**What is compared.** A disc of radius $a$ and thickness $h$ carries a uniform, equal-biaxial residual moment $M_0$ per unit length. A rim of width $b$ and height $H$, free of residual moment, surrounds it. Both are isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$, and their midplanes coincide, so linear bending decouples from in-plane stretching. Deflections $w(r)$ are small and axisymmetric. Bow means $\delta=w(a)-w(0)$, and the reduction factor is $F=\delta_{\text{bare}}/\delta_{\text{rim}}$, where the bare disc also has radius $a$.

**One coordinate for the disc.** Take $w=\kappa r^2/2$. Both principal curvatures equal $\kappa$, and with $D=Eh^3/[12(1-\nu^2)]$ the disc energy, including the work term of $M_0$, is

$$U_{\text{disc}}=\pi a^2\left[D(1+\nu)\kappa^2-2M_0\kappa\right].$$

**Why the rim resists.** The edge slope $\kappa a$ turns the rim's cross-section. Material at height $z$ moves radially by $-z\kappa a$, which gives a hoop strain $-z\kappa$. For a narrow rim, take the radius as $a$ throughout and the radial stress as zero. Then

$$U_{\text{rim}}=2\pi a b\int_{-H/2}^{H/2}\frac{E}{2}(z\kappa)^2\,dz=\frac{\pi a E b H^3}{12}\kappa^2.$$

The modulus here is $E$, whereas the disc has $D(1+\nu)=Eh^3/[12(1-\nu)]$. This difference is the origin of the factor $1-\nu$ below.

**Closed solution.** Setting $d(U_{\text{disc}}+U_{\text{rim}})/d\kappa=0$ gives

$$\kappa=\frac{M_0}{\dfrac{Eh^3}{12(1-\nu)}+\dfrac{EbH^3}{12a}},\qquad F=1+(1-\nu)\frac ba\left(\frac Hh\right)^3.$$

**Why one mode suffices.** Write any regular slope as $w'=\kappa r+\eta(r)$ with $\kappa=w'(a)/a$, so $\eta(0)=\eta(a)=0$. The terms linear in $\eta$ are proportional to $\int_0^a(r\eta)'\,dr=0$. Since $\int_0^a\eta\eta'\,dr=0$ as well, the added energy is

$$\pi D\int_0^a\frac{[(r\eta)']^2}{r}\,dr\ge 0.$$

It vanishes only for $\eta=0$. The rim energy depends on $w'(a)$ alone, so the one-mode minimum is the minimum over all axisymmetric shapes.

**Numbers.** Take an isotropic model with the dimensions of a 150 mm SiC wafer, thinned to 100 µm inside a rim 2 mm wide and 350 µm high. Then $a$ is half the diameter minus the rim width, 73 mm. With an assumed $\nu=0.2$, $F=1.94$. A prescribed bare-disc bow of 20 µm becomes 10.3 µm. The modulus cancels; the values belong to this model.

**What "narrow" replaces.** Now treat the rim as a thin annular plate of finite width. Without transverse load its slope is $Ar+C/r$. Matching slope and radial moment at $r=a$, with zero radial moment at $r=a+b$, gives

$$F_b=1+(1-\nu)\,g\left(\frac Hh\right)^3,\qquad g=\frac{\rho^2-1}{(1-\nu)+(1+\nu)\rho^2},\quad \rho=1+\frac ba.$$

As $b/a\to0$, $g/(b/a)\to1$, which recovers the narrow-rim formula. For the dimensions above $F_b=1.92$, so the narrow-rim formula overstates the reduction factor by 0.93%.

The narrow-rim factor $F$ is compared with the finite-width factor $F_b$ in the plot, as functions of $b/a$ at fixed $H/h=3.5$ and $\nu=0.2$. The two nearly coincide at the wafer's $b/a$, marked by the vertical line, and separate as the rim widens, with the narrow-rim formula always the higher.

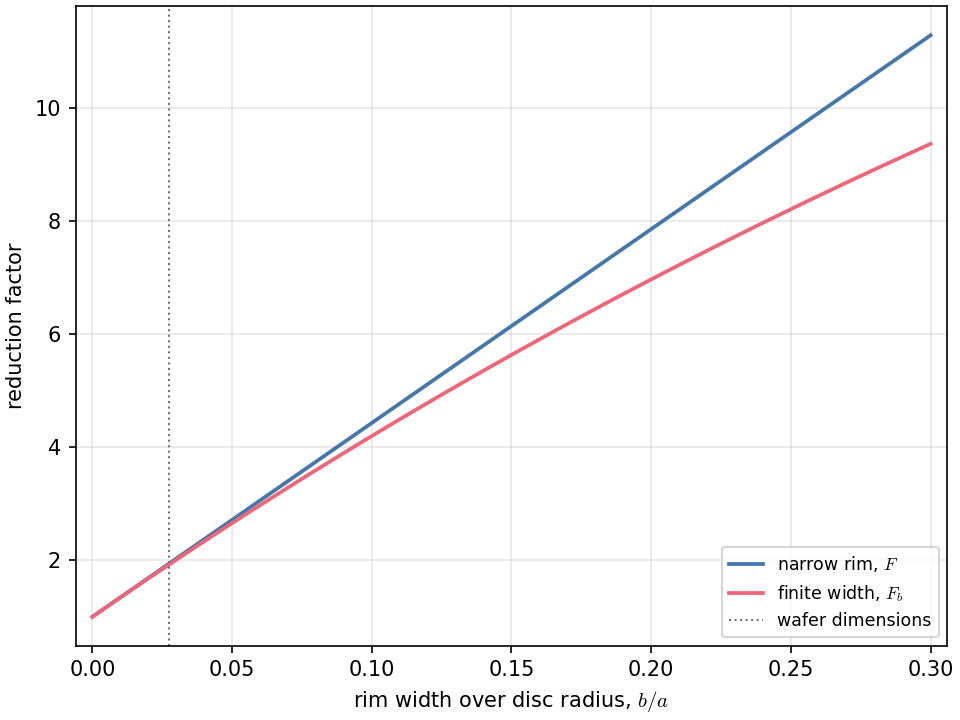

